# The Bohm speed with a depleted electron tail: limits and scaling

## 1. Premises and conventions

A planar, steady, collisionless sheath without magnetic field or ionisation occupies $z>0$. One species of cold, singly charged positive ions of mass $M$ enters at $z=0$ with speed $u$. At this edge the ion and electron densities both equal $n_s$, and the field is taken to vanish. The symbol $\phi\ge 0$ denotes the drop of potential below its edge value. The elementary charge $e$ is positive. Electron energies $E$ and temperatures $T$ are in volts, so $eE$ and $eT$ are energies.

The electrons at the edge are isotropic, with energy probability function $g(E)$: their number per unit volume in $dE$ is $E^{1/2}g(E)\,dE$. We take $g$ to be bounded and the moments

$$I_k=\int_0^\infty E^k g(E)\,dE,\qquad k=-\tfrac12,\ \tfrac12,\ \tfrac32,$$

to be finite. Then $n_s=I_{1/2}$, and angle brackets denote averages with weight $E^{1/2}g/n_s$. The electrons are confined: the model reflects each of them in the sheath and loses none to the wall.

## 2. What dimensions decide

Let $g$ have an energy scale $T$ and some dimensionless shape parameters. We seek the Bohm speed $u_B$, the necessary lower bound on the entry speed that a monotonic sheath imposes at first order in $\phi$.

> **Predict.** Can dimensional analysis tell you which average of the electron energy belongs in $u_B$?

The seven quantities $u_B$, $e$, $M$, $T$, $n_s$, $\varepsilon_0$ and the electron mass $m$ involve four base dimensions. They form three dimensionless groups, so

$$u_B=\sqrt{\frac{eT}{M}}\;F\!\left(\text{shape},\ \frac mM,\ n_s\lambda^3\right),\qquad \lambda=\sqrt{\frac{\varepsilon_0T}{en_s}}.$$

Two different averages of the energy differ by a function of the shape, which $F$ can absorb. Dimensions therefore leave the choice open, and the dynamics must settle it.

## 3. The Bohm speed

The function $g$ is proportional to the phase-space density, which is constant along collisionless orbits by Liouville's theorem. An electron with energy $E$ at drop $\phi$ had energy $E+\phi$ at the edge. Hence

$$n_e(\phi)=\int_0^\infty E^{1/2}g(E+\phi)\,dE=\int_\phi^\infty (E-\phi)^{1/2}g(E)\,dE .$$

> **Predict.** Differentiate the last integral at $\phi=0$. Which electrons count most in the result?

The boundary term vanishes, leaving $dn_e/d\phi=-\tfrac12I_{-1/2}$. Define the screening temperature $T_s$ by writing this slope as $-n_s/T_s$:

$$T_s=\frac{2I_{1/2}}{I_{-1/2}}=\frac{2}{\langle 1/E\rangle}.\tag{1}$$

Each electron enters with weight $1/E$, so the slow ones count most. In a Maxwellian, $g\propto e^{-E/T}$, the electrons with $E<T$ make up 43% of the population and supply 84% of $I_{-1/2}$.

Conservation of ion flux and energy gives $n_i=n_s(1+2e\phi/Mu^2)^{-1/2}$. To first order in $\phi$, Poisson's equation becomes

$$\varepsilon_0\frac{d^2\phi}{dz^2}=e(n_i-n_e)\simeq en_s\left(\frac1{T_s}-\frac{e}{Mu^2}\right)\phi .$$

A negative bracket makes small disturbances oscillate instead of growing into a sheath. A monotonic sheath thus requires $u\ge u_B$, where

$$u_B^2=\frac{eT_s}{M}=\frac{2e}{M}\,\frac{\int_0^\infty E^{1/2}g\,dE}{\int_0^\infty E^{-1/2}g\,dE}.\tag{2}$$

Both $m/M$ and $n_s\lambda^3$ have dropped out. At fixed shape, $u_B\propto\sqrt{T/M}$. For a Maxwellian, $T_s=2T\,\Gamma(3/2)/\Gamma(1/2)=T$.

For a continuous, piecewise smooth, decreasing $g$, integration by parts gives $\tfrac12I_{-1/2}=-\int_0^\infty E^{1/2}g'\,dE$. With the local slope temperature $T_{\rm loc}(E)=-g/g'$, this reads

$$\frac1{T_s}=\left\langle\frac1{T_{\rm loc}}\right\rangle.\tag{3}$$

## 4. How far can the mean energy mislead?

Define $T_{\rm eff}=\tfrac23\langle E\rangle$ and $u_{\rm eff}=\sqrt{eT_{\rm eff}/M}$. This is the Bohm speed of a Maxwellian with the same mean energy.

> **Predict.** If $g$ is non-increasing, can $u_B/u_{\rm eff}$ be arbitrarily large?

Put $\mu_p=\int_0^\infty E^p(-g')\,dE$, counting downward jumps of $g$ as delta functions. Integration by parts gives $I_k=\mu_{k+1}/(k+1)$, so

$$\frac{T_s}{T_{\rm eff}}=\frac{3I_{1/2}^2}{I_{-1/2}I_{3/2}}=\frac53\,\frac{\mu_{3/2}^2}{\mu_{1/2}\,\mu_{5/2}}\le\frac53 .\tag{4}$$

The last step is the Cauchy–Schwarz inequality with the non-negative weight $-g'$. Equality holds when this weight sits at one energy $W$. Then $g$ is a flat top that ends at $W$, with $T_s=2W/3$ and $T_{\rm eff}=2W/5$. For non-increasing $g$, the ratio $u_B/u_{\rm eff}$ is therefore at most $\sqrt{5/3}$, or 1.29.

## 5. A depleted tail with two parameters

Take a continuous $g$ whose logarithmic slope steepens at a knee energy $E_c$:

$$g(E)=A\begin{cases}e^{-E/T_1},&E\le E_c,\\ e^{-E_c/T_1}\,e^{-(E-E_c)/T_2},&E>E_c.\end{cases}$$

The shape parameters are the knee position $x=E_c/T_1$ and the slope ratio $r=T_2/T_1$, with $0<r\le1$. Write $\theta=T_s/T_1$ and $\tau=T_{\rm eff}/T_1$, so that $u_B=\sqrt{\theta}\,\sqrt{eT_1/M}$.

If $f$ is the fraction of electrons above the knee, Eq. (3) gives

$$\frac1\theta=1-f+\frac fr ,\tag{5}$$

which places $T_s$ between $T_2$ and $T_1$. To evaluate the moments, define

$$B=\sqrt\pi\,\operatorname{erf}\sqrt x,\qquad C=\sqrt{\pi r}\;e^{x/r-x}\operatorname{erfc}\sqrt{x/r},\qquad D=2\sqrt x\,e^{-x}.$$

Here $B$ and $C$ are the bulk and tail parts of $I_{-1/2}/(AT_1^{1/2})$. Integrating by parts on each side of the knee gives the higher moments:

$$\frac{2I_{1/2}}{AT_1^{3/2}}=S\equiv B-D+r(C+D),$$

$$\frac{4I_{3/2}}{3AT_1^{5/2}}=B-D+r^2(C+D)-\tfrac23(1-r)xD .$$

The tail part of $S$ is $r(C+D)$, so $f=r(C+D)/S$. The two temperatures follow from

$$1-\theta=(1-r)\frac{C+D}{B+C},\qquad 1-\tau=(1-r)\frac{r(C+D)+\tfrac23xD}{S}.\tag{6}$$

## 6. Moving the knee

### High knee, $x\gg1$

> **Predict.** The tail holds exponentially few electrons. Which responds more strongly to its depletion, $T_s$ or $T_{\rm eff}$?

Write the tail integral with $s=(E-E_c)/T_1$ and expand the square root for $r\ll x$:

$$C=e^{-x}\int_0^\infty\frac{e^{-s/r}}{\sqrt{x+s}}\,ds=\frac{rD}{2x}\left[1-\frac r{2x}+\dots\right].\tag{7}$$

For large $x$, the sum $B+C$ differs from $\sqrt\pi$ by exponentially small terms. Equation (6) then yields

$$1-\theta=(1-r)\,\frac{2}{\sqrt\pi}\sqrt x\,e^{-x}\left[1+\frac r{2x}+O(x^{-2})\right].\tag{8}$$

To leading order, $u_B$ falls below $\sqrt{eT_1/M}$ by half this fraction. Dividing the two parts of Eq. (6) gives

$$\frac{1-\tau}{1-\theta}=\frac1\theta\left[r+\frac{2x}{3}\frac{D}{C+D}\right]=\frac23(x+r)+O(x^{-1}).$$

The mean energy responds more strongly, by a factor that grows linearly with the knee energy.

### Low knee, $x\ll r$

> **Predict.** Now $T_s$ approaches $T_2$. Is the first correction linear in $x$?

To leading order, the electrons below the knee are those of a Maxwellian at $T_2$, with $g$ constant over that short interval. Their share is

$$1-f\simeq\frac{\tfrac23x^{3/2}}{\Gamma(3/2)\,r^{3/2}}=\frac{4}{3\sqrt\pi}\left(\frac xr\right)^{3/2},$$

with a relative correction of order $x/r$. Equation (5) can be rearranged as $r/\theta=1-(1-r)(1-f)$, so

$$\theta=r\left[1+\frac{4(1-r)}{3\sqrt\pi}\left(\frac xr\right)^{3/2}+O\!\left((x/r)^{5/2}\right)\right].\tag{9}$$

The power is $3/2$, that of the velocity-space volume below the knee. The small parameter is $x/r=E_c/T_2$.

## 7. Changing the depth of depletion

### Weak depletion, $1-r\ll1$

At $r=1$ we have $B+C=\sqrt\pi$. Evaluating the fraction in the first part of Eq. (6) there gives

$$\theta=1-(1-r)f_M+O\!\left((1-r)^2\right),\qquad f_M=\operatorname{erfc}\sqrt x+\frac{2}{\sqrt\pi}\sqrt x\,e^{-x}.$$

The coefficient $f_M$ is the fraction of an undepleted Maxwellian that lies above the knee.

### Strong depletion, $r\ll\min(1,x)$

> **Predict.** As $r\to0$ the tail fraction $f$ vanishes. Does Eq. (5) then return $\theta=1$?

It does not, because $f$ is proportional to $r$ and $f/r$ stays finite. Insert $C\simeq rD/2x$ from Eq. (7) into Eq. (6) and keep first order in $r$:

$$\theta=\theta_0+r(1-\theta_0)\left(1-\frac{\theta_0}{2x}\right)+O(r^2),\qquad \theta_0=1-\frac DB .\tag{10}$$

The limit $\theta_0$ belongs to a Maxwellian cut off at $E_c$. For small $x$, expanding the exponential in its two moments gives

$$\theta_0\simeq\frac{\tfrac43x^{3/2}(1-3x/5)}{2x^{1/2}(1-x/3)}\simeq\frac{2x}{3}\left(1-\frac{4x}{15}\right).$$

In the window $r\ll x\ll1$, Eq. (10) therefore becomes

$$T_s\simeq\frac23E_c\left(1-\frac{4E_c}{15T_1}+\frac{T_2}{E_c}\right).\tag{11}$$

Neither slope temperature appears in the leading term. The distribution approaches the flat top of Section 4.

## 8. The crossovers

> **Predict.** At fixed $T_1$ and $T_2\ll T_1$, raise the knee from zero. How many regimes does $u_B$ pass through?

There are three:

| Range | Leading $Mu_B^2/e$ | Limit of $T_s/T_{\rm eff}$ | Correction |
|---|---|---|---|
| $E_c\ll T_2$ | $T_2$ | $1$ | Eq. (9) |
| $T_2\ll E_c\ll T_1$ | $2E_c/3$ | $5/3$ | Eq. (11) |
| $E_c\gg T_1$ | $T_1$ | $1$ | Eq. (8) |

We define the crossovers by equating neighbouring leading forms, which gives $E_c=\tfrac32T_2$ and $E_c=\tfrac32T_1$. Between them the leading scaling is $u_B\propto E_c^{1/2}$. This window spans a factor $1/r$ in knee energy and closes as $r\to1$.

Read as a function of $r$ at small $x$, the first crossover lies at $r=2x/3$. At large $x$, the leading term of Eq. (8) is linear in $r$ over the whole range, so there is no such crossover.

The table also shows that two limits fail to commute. Taking $x\to0$ first and $r\to0$ second gives $T_s/T_{\rm eff}\to1$, while the opposite order gives $5/3$.

## 9. Numbers for a model nitrogen inductive plasma

Take $\mathrm{N_2^+}$ as the single ion species, with a mass of 28 amu. Assume a bulk slope temperature $T_1$ of 4 V, a tail slope temperature $T_2$ of 1 V, and the six knee energies in the table below. All the results belong to this model distribution.

The ratio $r$ is 0.25, and the crossovers lie at 1.5 V and 6.0 V. The Bohm speed is confined between 1.86 km/s, set by $T_2$, and 3.71 km/s, set by $T_1$. Equations (2) and (6) give:

| $E_c$ (V) | $f$ | $T_s$ (V) | $T_{\rm eff}$ (V) | $u_B$ (km/s) | $u_B/u_{\rm eff}$ |
|---|---|---|---|---|---|
| 0.1 | 0.978 | 1.02 | 1.00 | 1.87 | 1.008 |
| 1 | 0.651 | 1.35 | 1.10 | 2.16 | 1.109 |
| 3 | 0.294 | 2.13 | 1.58 | 2.71 | 1.160 |
| 8 | 0.0719 | 3.29 | 2.70 | 3.37 | 1.104 |
| 12 | 0.0277 | 3.69 | 3.28 | 3.57 | 1.061 |
| 24 | 0.00176 | 3.98 | 3.91 | 3.70 | 1.009 |

In every row $u_{\rm eff}$ underestimates $u_B$. The largest tabulated ratio occurs in the third row, between the two crossovers, and it respects the bound of Eq. (4).

Both speeds climb from near 1.86 km/s to near 3.71 km/s as the knee rises, with $u_{\rm eff}$ lagging behind $u_B$ most between the crossovers. The figure plots them from Eq. (6) against $E_c$ for $\mathrm{N_2^+}$ at $T_1$ = 4 V and $T_2$ = 1 V, together with the three leading forms of Section 8. At $r$ = 0.25 the middle window is narrow, so $u_B$ rounds off both corners and rises more gently than $E_c^{1/2}$.

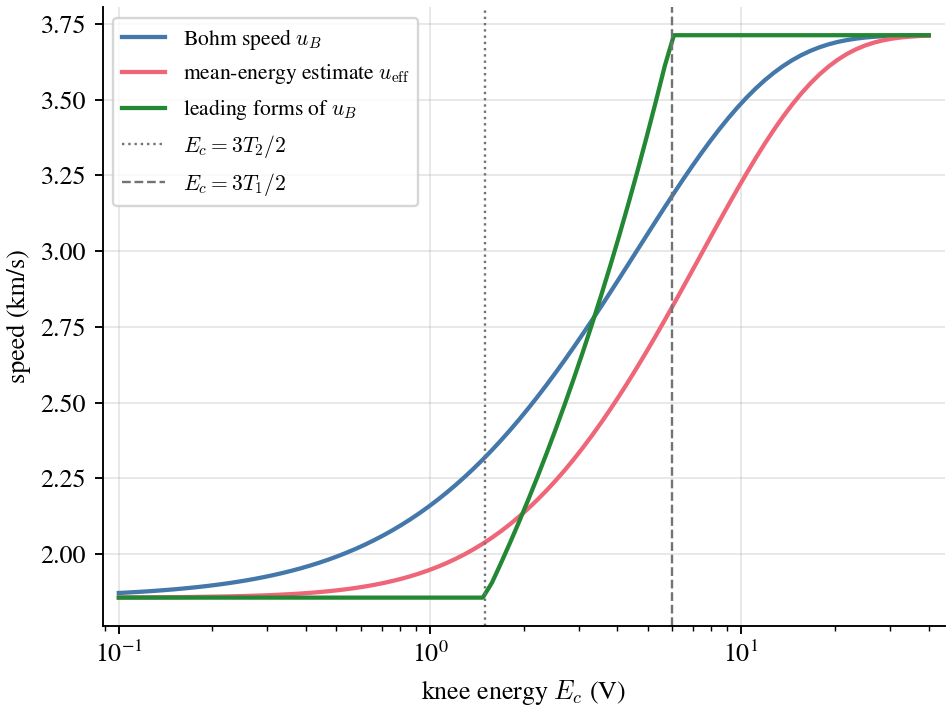

For the first row, Eq. (9) gives a screening temperature of 1.018 V against the full value of 1.017 V. For the last row, Eq. (8) gives 3.979 V against 3.979 V.

> **Predict.** Which speed comes close to $\sqrt{eT_1/M}$ at the lower knee energy, $u_B$ or $u_{\rm eff}$?

Choose a fractional shortfall of 0.05. Solving Eq. (6) shows that $u_B$ reaches it at a knee of 10.9 V, while $u_{\rm eff}$ needs 15.8 V. The Bohm speed gets there first, in line with the weaker response of $T_s$ found in Section 6.

Now take the knee at 8 V, assume an edge density of 10¹⁷ m$^{-3}$, and let the ions enter at the Bohm speed. Their entry energy is $eT_s/2$, or 1.65 eV. Their current density $en_su_B$ is 54.0 A/m², whereas $u_{\rm eff}$ would give 48.9 A/m². With the same electrons and $\mathrm{N^+}$ of mass 14 amu as the single ion, the $M^{-1/2}$ scaling raises $u_B$ to 4.76 km/s.

## 10. The opposite end: a cold group

Let a fraction $\delta$ of the edge electrons form a Maxwellian at $T_c<T_s$, with the rest keeping the depleted shape. Primes now mark values for the mixture.

> **Predict.** Must the cold group be a majority to control the Bohm speed?

Both $\langle1/E\rangle$ and $\langle E\rangle$ are additive over populations, so

$$\frac1{T_s'}=\frac{1-\delta}{T_s}+\frac{\delta}{T_c},\qquad T_{\rm eff}'=(1-\delta)T_{\rm eff}+\delta T_c .$$

The controlling parameter is the ratio of the two terms in $1/T_s'$, namely $\chi=\delta T_s/[(1-\delta)T_c]$. Expanding at each end gives

$$u_B'\simeq u_B\left[1-\frac\delta2\left(\frac{T_s}{T_c}-1\right)\right]\quad(\chi\ll1),$$

$$u_B'\simeq\sqrt{\frac{eT_c}{M\delta}}\left(1-\frac1{2\chi}\right)\quad(\chi\gg1).$$

The crossover $\chi=1$ lies at $\delta_*=T_c/(T_c+T_s)$, which is below one half, so a minority suffices.

For the knee at 8 V and an assumed $T_c$ of 0.3 V, the crossover fraction is 0.084. An assumed cold fraction of 0.05 lowers $u_B$ by 18% and $u_{\rm eff}$ by 2.2%. The ratio of the two speeds moves from 1.104 to 0.923, so the error of the mean-energy estimate changes sign.

As $T_c\to0$ at fixed $\delta$, $T_s'$ tends to zero while $T_{\rm eff}'$ tends to $(1-\delta)T_{\rm eff}$. For non-increasing distributions, $u_B/u_{\rm eff}$ thus has the upper bound $\sqrt{5/3}$ and no positive lower bound.